## The statement and its conventions

**At the Hamiltonian.** Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so energies are in hartree and one rydberg is $1/2$. The electrons are nonrelativistic and move around a fixed point nucleus of charge $Z$:

$$H=\sum_i\Big(\frac{\mathbf p_i^2}{2}-\frac{Z}{r_i}\Big)+\sum_{i<j}\frac1{r_{ij}},\qquad \mathbf P=\sum_i\mathbf p_i .$$

Angle brackets denote the expectation value in a normalised bound eigenstate $\Psi$ of energy $E$ and definite parity. Its electron density is $\rho(\mathbf r)=\langle\sum_i\delta(\mathbf r-\mathbf r_i)\rangle$.

**At the logarithm of an operator.** Let $|\mu\rangle$ be a complete set of eigenstates of $H$. Put $\omega_\mu=E_\mu-E$ and $w_\mu=\sum_\alpha|\langle\mu|P_\alpha|\Psi\rangle|^2$, with $\alpha=x,y,z$. Sums over states include the integral over the continuum. The Bethe logarithm is $\ln k_0=N/D$, where

$$D=\langle\mathbf P\cdot(H-E)\mathbf P\rangle=\sum_\mu w_\mu\omega_\mu,\qquad N=\langle\mathbf P\cdot g(H-E)\mathbf P\rangle=\sum_\mu w_\mu\,g(\omega_\mu),\tag{1}$$

and $g(\omega)=\omega\ln|2\omega|$ with $g(0)=0$. The factor 2 expresses $\omega$, and hence $k_0$, in rydbergs. The modulus defines the terms from states below an excited $\Psi$. It also makes $g$ a continuous odd function.

**At the symbol $b(nl)$.** Let $h=\mathbf p^2/2-1/r$ be the hydrogen Hamiltonian, with orbitals $|j\rangle$, energies $\varepsilon_j$ and matrix elements $\mathbf p_{jv}=\langle j|\mathbf p|v\rangle$. For the orbital $v=nlm$ define

$$b(nl)=\frac{n^3}{2}\sum_j|\mathbf p_{jv}|^2\,g(\varepsilon_j-\varepsilon_v).\tag{2}$$

By rotational invariance this is independent of $m$. The prefactor $n^3/2$ is the same for every $l$, by convention. The density of the orbital at the nucleus is $|v(0)|^2=\delta_{l0}/(\pi n^3)$.

**At the claim.** For any number of electrons and any $Z$ at which $\Psi$ is bound,

$$D=2\pi Z\Big\langle\sum_i\delta(\mathbf r_i)\Big\rangle=2\pi Z\rho(0).\tag{3}$$

For the two-electron states $1snl$, singlet or triplet,

$$\lim_{Z\to\infty}\,(\ln k_0-2\ln Z)=B,\qquad B=\frac{b(1s)+b(nl)/n^3}{1+\delta_{l0}/n^3}.\tag{4}$$

**At "large $Z$".** Measuring lengths in units of $1/Z$ gives $\mathbf P=Z\tilde{\mathbf P}$ and $H=Z^2\tilde H$, with

$$\tilde H=H_0+\frac{W}{Z},\qquad H_0=h(1)+h(2),\qquad W=\frac1{\tilde r_{12}}.$$

A tilde marks a quantity formed with $\tilde H$. The values of $\tilde N$ and $\tilde D$ at $1/Z=0$ are called $N_0$ and $D_0$.

The level of $H_0$ with one electron in $a=1s$ and one in shell $n\ge2$ is degenerate. Each combination of $l$, $m$ and exchange symmetry occurs once in it, and $W$ commutes with the total orbital angular momentum and with exchange. Degenerate perturbation theory therefore gives the limiting spatial states

$$\Phi_\pm=\frac{|av\rangle\pm|va\rangle}{\sqrt2},\qquad v=nlm,\tag{5}$$

with the upper sign for the singlet and the lower for the triplet. For $1s^2$ the limiting state is $|aa\rangle$.

## First derivation: commutators and a sum over states

**At "a double commutator".** Multiplying out gives

$$\sum_\alpha[P_\alpha,[H,P_\alpha]]=2\,\mathbf P\cdot H\mathbf P-\mathbf P^2H-H\mathbf P^2 .$$

In the expectation value, an $H$ at either end acts on $\Psi$ and becomes $E$. Hence

$$D=\tfrac12\sum_\alpha\langle[P_\alpha,[H,P_\alpha]]\rangle .$$

**At "the electron–electron force cancels".** The total momentum commutes with the kinetic energy. If $V$ is the whole potential energy, then $[H,\mathbf P]=i\sum_i\nabla_iV$. A pair term depends on $\mathbf r_i-\mathbf r_j$, so $(\nabla_i+\nabla_j)\,r_{ij}^{-1}=0$. What remains comes from the nucleus:

$$[H,\mathbf P]=iZ\sum_i\frac{\mathbf r_i}{r_i^3}.$$

The second commutator applies $-i\sum_i\nabla_i\cdot$ to this vector. With Gauss's law in the form $\nabla\cdot(\mathbf r/r^3)=4\pi\delta(\mathbf r)$,

$$\sum_\alpha[P_\alpha,[H,P_\alpha]]=4\pi Z\sum_i\delta(\mathbf r_i).$$

Half the expectation value is (3). The repulsion has left the operator, but it still enters $D$ through the state in which $\rho(0)$ is evaluated.

**At the terms that cancel.** For two electrons, let $H$ act on functions of either exchange symmetry. The same algebra with the separate momenta gives

$$\langle\mathbf p_1\cdot(H-E)\mathbf p_1\rangle=2\pi Z\langle\delta(\mathbf r_1)\rangle-2\pi\langle\delta(\mathbf r_{12})\rangle,$$

and likewise for electron 2. The two cross terms together are

$$2\,\mathrm{Re}\,\langle\mathbf p_1\cdot(H-E)\mathbf p_2\rangle=\langle\nabla_1\cdot\nabla_2V\rangle=4\pi\langle\delta(\mathbf r_{12})\rangle .$$

The cross terms thus remove the electron–electron contact terms of the two diagonal ones.

**At the one-electron case.** Applied to hydrogen, (3) is the sum rule

$$\sum_j|\mathbf p_{jv}|^2(\varepsilon_j-\varepsilon_v)=\frac{2\delta_{l0}}{n^3}.\tag{6}$$

For an $s$ orbital, (2) is therefore the ratio $N/D$ of hydrogen. For $l>0$ that ratio has a vanishing denominator, and (2) is the numerator divided by the denominator of the $ns$ orbital.

**At the term $2\ln Z$.** Scaling gives $\omega_\mu=Z^2\tilde\omega_\mu$ and $w_\mu=Z^2\tilde w_\mu$. Since $g(Z^2\omega)=Z^2[g(\omega)+2\omega\ln Z]$, the sums (1) become

$$D=Z^4\tilde D,\qquad N=Z^4(\tilde N+2\tilde D\ln Z).$$

So $\ln k_0=2\ln Z+\tilde N/\tilde D$ at each $Z$. Taking the limit under the sums, on the premise stated in the last section, leaves $N_0/D_0$ to be found.

**At "sum over intermediate states".** The operator $G=g(H_0-\varepsilon_a-\varepsilon_v)$ is diagonal in the product states $|jj'\rangle$. Because $\tilde{\mathbf P}$ commutes with exchange, $\tilde{\mathbf P}\Phi_\pm$ has the symmetry of $\Phi_\pm$, and states of the opposite symmetry receive zero weight. The sum may therefore run over all products without violating the Pauli principle. Inserting (5) gives a direct and an exchange term:

$$N_0=\langle av|\tilde{\mathbf P}\cdot G\tilde{\mathbf P}|av\rangle\pm\langle av|\tilde{\mathbf P}\cdot G\tilde{\mathbf P}|va\rangle .$$

The two vectors needed are

$$\tilde{\mathbf P}|av\rangle=\sum_j\mathbf p_{ja}|jv\rangle+\sum_j\mathbf p_{jv}|aj\rangle,$$

$$\tilde{\mathbf P}|va\rangle=\sum_j\mathbf p_{jv}|ja\rangle+\sum_j\mathbf p_{ja}|vj\rangle .$$

**At the direct term.** The two sums in $\tilde{\mathbf P}|av\rangle$ have one product in common, $|av\rangle$ itself, and its coefficient vanishes by parity. They therefore do not interfere. In each sum the energy of the unchanged electron drops out of the argument of $G$. By (2) the direct term is

$$\sum_j|\mathbf p_{ja}|^2g(\varepsilon_j-\varepsilon_a)+\sum_j|\mathbf p_{jv}|^2g(\varepsilon_j-\varepsilon_v)=2b(1s)+\frac{2b(nl)}{n^3}.$$

**At the exchange term.** For $v\ne a$, two products occur in both $\tilde{\mathbf P}|av\rangle$ and $\tilde{\mathbf P}|va\rangle$. One is $|vv\rangle$, with coefficient $\mathbf p_{va}$ in each vector; it lies $\Delta=\varepsilon_v-\varepsilon_a$ above the reference level. The other is $|aa\rangle$, with coefficient $\mathbf p_{av}$ in each; it lies $\Delta$ below. The exchange term is thus

$$|\mathbf p_{va}|^2\,[\,g(\Delta)+g(-\Delta)\,]=0.\tag{7}$$

For $l\ne1$ the dipole selection rule already makes $\mathbf p_{va}$ vanish. For $l=1$ the zero follows from the oddness of $g$. In the singlet, $|vv\rangle$ and $|aa\rangle$ each carry the weight $2|\mathbf p_{va}|^2$, and their contributions cancel. In the triplet both carry zero weight. This is why the limit does not depend on the spin.

**At the ratio.** The last three steps hold with $g(\omega)$ replaced by the odd function $\omega$. They then give $D_0$ as the sum of two expressions (6):

$$N_0=2\Big[b(1s)+\frac{b(nl)}{n^3}\Big],\qquad D_0=2\Big[1+\frac{\delta_{l0}}{n^3}\Big].$$

Their ratio is (4). For $1s^2$ one has $\tilde{\mathbf P}|aa\rangle=\sum_j\mathbf p_{ja}(|ja\rangle+|aj\rangle)$, so $N_0=4b(1s)$ and $D_0=4$. This is (4) with $n=1$.

## Second derivation: displace the electrons and follow the response

**At the meaning of the denominator.** Move all electrons rigidly by a vector $\boldsymbol\xi$, leaving the nucleus in place. The displaced state is $\Psi_\xi=e^{-i\boldsymbol\xi\cdot\mathbf P}\Psi$. Since $(H-E)\Psi=0$, its excess energy can be written

$$\delta E=\langle\Psi_\xi-\Psi|H-E|\Psi_\xi-\Psi\rangle=\langle(\boldsymbol\xi\cdot\mathbf P)(H-E)(\boldsymbol\xi\cdot\mathbf P)\rangle+o(\xi^2).$$

Averaging over the directions of $\boldsymbol\xi$, shown by a bar, replaces $\xi_\alpha\xi_\beta$ by $\xi^2\delta_{\alpha\beta}/3$:

$$\overline{\delta E}=\tfrac13D\,\xi^2+o(\xi^2).\tag{8}$$

The denominator therefore measures the stiffness of the atom against a displacement of its frozen electron cloud.

**At the same energy from electrostatics.** A rigid displacement changes neither the kinetic energy nor any distance $r_{ij}$. The excess energy is then the change in the nuclear attraction:

$$\delta E=Z\int\rho(\mathbf r)\Big(\frac1r-\frac1{|\mathbf r+\boldsymbol\xi|}\Big)d^3r .$$

By Newton's shell theorem, the average of $1/|\mathbf r+\boldsymbol\xi|$ over the directions of $\boldsymbol\xi$ is $1/\max(r,\xi)$. The charge outside the radius $\xi$ drops out, whatever its angular distribution. For a density continuous at the nucleus,

$$\overline{\delta E}=Z\int_{r<\xi}\rho(\mathbf r)\Big(\frac1r-\frac1\xi\Big)d^3r=4\pi Z\rho(0)\Big(\frac{\xi^2}{2}-\frac{\xi^2}{3}\Big)+o(\xi^2).$$

The coefficient of $\xi^2$ is $2\pi Z\rho(0)/3$. Comparison with (8) gives $D=2\pi Z\rho(0)$, which is (3). No derivative of the density was taken, so a cusp at the nucleus does not affect the argument.

**At the motion after release.** Let the displaced state evolve under $H$, and write $\mathbf P(t)=e^{iHt}\mathbf Pe^{-iHt}$. The mean momentum in $\Psi$ vanishes by parity. To first order in the displacement, the momentum at time $t$ is

$$\langle\Psi_\xi|P_\beta(t)|\Psi_\xi\rangle=i\sum_\alpha\xi_\alpha\langle[P_\alpha,P_\beta(t)]\rangle .$$

Define the response function $C(t)$ as $-1/2$ times the trace of the matrix multiplying $\boldsymbol\xi$. Since $\langle\mathbf P\cdot\mathbf P(t)\rangle=\sum_\mu w_\mu e^{i\omega_\mu t}$, and the opposite order gives the complex conjugate,

$$C(t)=-\frac i2\sum_\alpha\langle[P_\alpha,P_\alpha(t)]\rangle=\sum_\mu w_\mu\sin\omega_\mu t.\tag{9}$$

Its Laplace transform, for $u>0$, is

$$\chi(u)=\int_0^\infty e^{-ut}C(t)\,dt=\sum_\mu\frac{w_\mu\omega_\mu}{\omega_\mu^2+u^2}.$$

**At the logarithm as an integral over the response.** For real nonzero $\omega$ and positive $\eta$, the antiderivative $\tfrac12\ln[(u^2+\eta^2)/(u^2+\omega^2)]$ gives

$$\int_0^\infty\Big[\frac1{u^2+\eta^2}-\frac1{u^2+\omega^2}\Big]u\,du=\ln\frac{|\omega|}{\eta}.\tag{10}$$

The modulus of the definition appears here by itself. Set $\eta=1/2$, multiply by $w_\mu\omega_\mu$ and sum:

$$N=\int_0^\infty\Big[\frac{D}{u^2+1/4}-\chi(u)\Big]u\,du.\tag{11}$$

For each $\mu$ the integrand keeps one sign, so the integral of its modulus is $w_\mu|g(\omega_\mu)|$. By Fubini's theorem, sum and integral may be exchanged when the series for $N$ converges absolutely. Equation (11) is linear in the pair $D$, $\chi$, and it holds for any number of electrons, including one.

**At the term $2\ln Z$, seen from the response.** Momenta scale as $Z$ and times as $Z^{-2}$, so $C(t)=Z^2\tilde C(Z^2t)$ and $\chi(u)=\tilde\chi(u/Z^2)$. The density scales as $Z^3$, so (3) gives $D=Z^4\tilde D$. Substituting $u=Z^2\tilde u$ in (11),

$$\frac N{Z^4}=\int_0^\infty\Big[\frac{\tilde D}{\tilde u^2+1/(4Z^4)}-\tilde\chi(\tilde u)\Big]\tilde u\,d\tilde u .$$

This differs from the integral for $\tilde N$ in its first denominator. By (10), with $\eta=1/(2Z^2)$ and $\omega=1/2$, the difference is $2\tilde D\ln Z$. Hence $\ln k_0=2\ln Z+\tilde N/\tilde D$. The logarithm of $Z$ arises because the rydberg stays fixed while the frequencies of the ion scale as $Z^2$.

**At "the electrons contribute separately".** At $1/Z=0$ the evolution operator is a product of one-electron operators. The momentum $\mathbf p_i(t)$ then acts on the coordinates of electron $i$ and commutes with the momentum of the other electron. The operator in (9) reduces to $O(1)+O(2)$, with

$$O=-\frac i2\sum_\alpha\,[\,p_\alpha,\;e^{iht}p_\alpha e^{-iht}\,].$$

For any Hermitian one-electron operator $O$, the states (5) give

$$\langle\Phi_\pm|O(1)+O(2)|\Phi_\pm\rangle=O_{aa}+O_{vv}\pm2\,\mathrm{Re}\,\big(O_{av}\langle v|a\rangle\big).$$

The last term vanishes because the orbitals are orthogonal. For $|aa\rangle$ the expectation value is $2O_{aa}$, which is $O_{aa}+O_{vv}$ with $v=a$. In each case the response is the sum of two hydrogen responses, $\tilde\chi=\chi_a+\chi_v$, for either spin.

**At the assembly.** The density is also the expectation value of a one-electron operator, so in the limit

$$D_0=2\pi\big(|a(0)|^2+|v(0)|^2\big)=2+\frac{2\delta_{l0}}{n^3}.$$

Both inputs of (11) are now sums of a part from $a$ and a part from $v$. The integral splits into the two hydrogen numerators, which by the definition (2) are $2b(1s)$ and $2b(nl)/n^3$. Thus

$$\frac{N_0}{D_0}=\frac{2b(1s)+2b(nl)/n^3}{2+2\delta_{l0}/n^3},$$

which is (4). An outer electron with $l>0$ adds nothing to $D_0$, but it contributes to $N_0$ through $\chi_v$.

**At more than two electrons.** Let the limiting state belong to a single configuration, with $f_{nl}$ electrons in subshell $nl$ and at least one $s$ electron. The operator $O$ is a spin-independent rotational scalar, so it is a multiple of the identity within each subshell. Its elements between subshells change the configuration and drop out of the expectation value. The same holds for the density at the nucleus. The preceding steps then give

$$B=\frac{\sum_{nl}f_{nl}\,b(nl)/n^3}{\sum_{nl}f_{nl}\,\delta_{l0}/n^3}.$$

## The numbers for Be$^{2+}$ $1s2p$

**At the hydrogen constants.** Let $\sigma(q)$ be the sum of $|\mathbf p_{jv}|^2(\varepsilon_j-\varepsilon_v)$ over the orbitals $j$ of principal quantum number $q$. The relation $\mathbf p_{jv}=i(\varepsilon_j-\varepsilon_v)\mathbf r_{jv}$ shows that the shell $q=n$ contributes nothing. For the other shells, Gordon's hydrogen dipole integrals give

$$\sigma_{1s}(q)=\frac{32q}{(q^2-1)^2}\Big(\frac{q-1}{q+1}\Big)^{2q},\qquad \sigma_{2p}(q)=\frac{64q^3(11q^2-12)}{3(q^2-4)^4}\Big|\frac{q-2}{q+2}\Big|^{2q}.$$

In the continuum, at energy $\kappa^2/2$, the corresponding strengths per unit energy are

$$\tau_{1s}=\frac{32}{(1+\kappa^2)^2}\,\frac{e^{-(4/\kappa)\arctan\kappa}}{1-e^{-2\pi/\kappa}},\qquad \tau_{2p}=\frac{64(11+12\kappa^2)}{3(1+4\kappa^2)^4}\,\frac{e^{-(4/\kappa)\arctan2\kappa}}{1-e^{-2\pi/\kappa}}.$$

Equation (2) becomes

$$b(nl)=\frac{n^3}{2}\Big[\sum_{q\ne n}\sigma(q)\ln\Big|\frac1{n^2}-\frac1{q^2}\Big|+\int_0^\infty\tau\,\ln\Big(\frac1{n^2}+\kappa^2\Big)\kappa\,d\kappa\Big].$$

The series are summed term by term up to $q=40$, and the remainder is taken as an integral over $q$ starting half a step higher.

| Orbital | $\sum\sigma$ | $\int\tau\,\kappa\,d\kappa$ | Discrete part of $b$ | Continuum part of $b$ |
|---|---|---|---|---|
| $1s$ | 0.13532 | 1.86468 | -0.01449 | 2.99862 |
| $2p$ | -0.02035 | 0.02035 | -0.03065 | 0.00063 |

The first two numerical columns add to 2 for $1s$ and to 0 for $2p$, as (6) requires. The last two give $b(1s)$ = 2.9841 and $b(2p)$ = -0.0300.

**At the substitution.** For $1s2p$ the denominator of (4) is 1. The outer electron contributes $b(2p)/8$ = -0.00375, so $B$ = 2.9804 for both $^1P$ and $^3P$. Beryllium has $Z$ = 4, for which $2\ln Z$ = 2.7726. The limit formula gives $\ln k_0$ = 5.7530. The leading term of the denominator is $2Z^4$ = 512 atomic units.

The plot below shows how the two parts of $B$ and the denominator $D_0/2$ build up for $1s2p$ when all discrete states are kept and the continuum integrals are cut off at $\kappa_{\max}$. The $2p$ part stays close to zero, while the $1s$ part climbs towards its limit more slowly than the denominator approaches 1, because the logarithm gives extra weight to high energies. States with $\kappa>10$ still supply 50 percent of $b(1s)$, against 22 percent of the denominator.

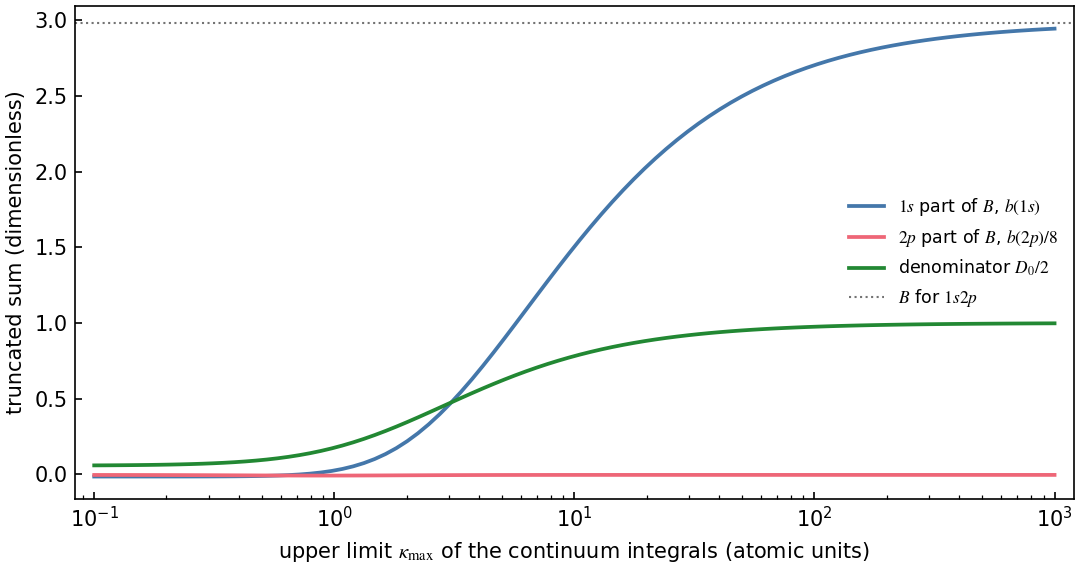

**At the state below.** Here $\Delta=3/8$, and each of the three $2p$ orbitals has $|\mathbf p_{va}|^2=\sigma_{1s}(2)/(3\Delta)=2^9/3^8$. In the singlet, the lower state $1s^2$ contributes $|\mathbf p_{va}|^2g(-\Delta)$ = 0.00842 to $B$, and $|vv\rangle$ contributes the opposite amount. Each of these two cancelling terms is more than twice as large in magnitude as the net contribution $b(2p)/8$.

## What each route assumes

**Common premises.** Both routes use the nonrelativistic Hamiltonian with a fixed point nucleus, an eigenstate $\Psi$ of that Hamiltonian, a density continuous at the nucleus, and absolute convergence of the sums (1). For (3), both need the pair interaction to be unchanged by a common translation, and neither uses its Coulomb form. For (4), both hold $n$ and $l$ fixed as $Z$ grows and start from the limiting states (5). Neither evaluates the remainder at finite $Z$, so the Be$^{2+}$ numbers are values of the limit formula at that nuclear charge.

**The first route.** The denominator rests on reading the double commutator as a distribution, with Gauss's law supplying the delta function. The numerator rests on the completeness of the hydrogen product states, continuum included, and on the oddness of $g$, which removes the exchange term (7).

Taking the limit under the sums requires two premises. The scaled weights must converge to those of $H_0$, in the sense that sums of bounded continuous functions of $\tilde\omega$ converge. Since $g$ is unbounded, the part of $\tilde N$ from $\tilde\omega>\Omega$ must also vanish as $\Omega\to\infty$, uniformly in large $Z$. It follows that a level such as $1s2s$, which becomes degenerate with $1s2p$ in scaled energy, contributes nothing to the limit: its weight stays bounded while $g(\tilde\omega)$ tends to zero.

**The second route.** The denominator rests on the shell theorem and on $\mathbf P\Psi$ having finite kinetic energy, which justifies the expansion (8). The numerator rests on the response to first order in the displacement and on the factorisation of the evolution at $1/Z=0$. Completeness enters to establish (11), but no two-electron intermediate state is constructed. The orthogonality of the occupied orbitals removes the exchange term.

Taking the limit under the integral requires that $\tilde\rho(0)$ and $\tilde\chi(u)$ tend to their values for independent electrons. The scaled integrand of (11) must also be bounded in modulus by an integrable function independent of $Z$. The dominated convergence theorem then gives $\tilde N\to N_0$, and with it (4).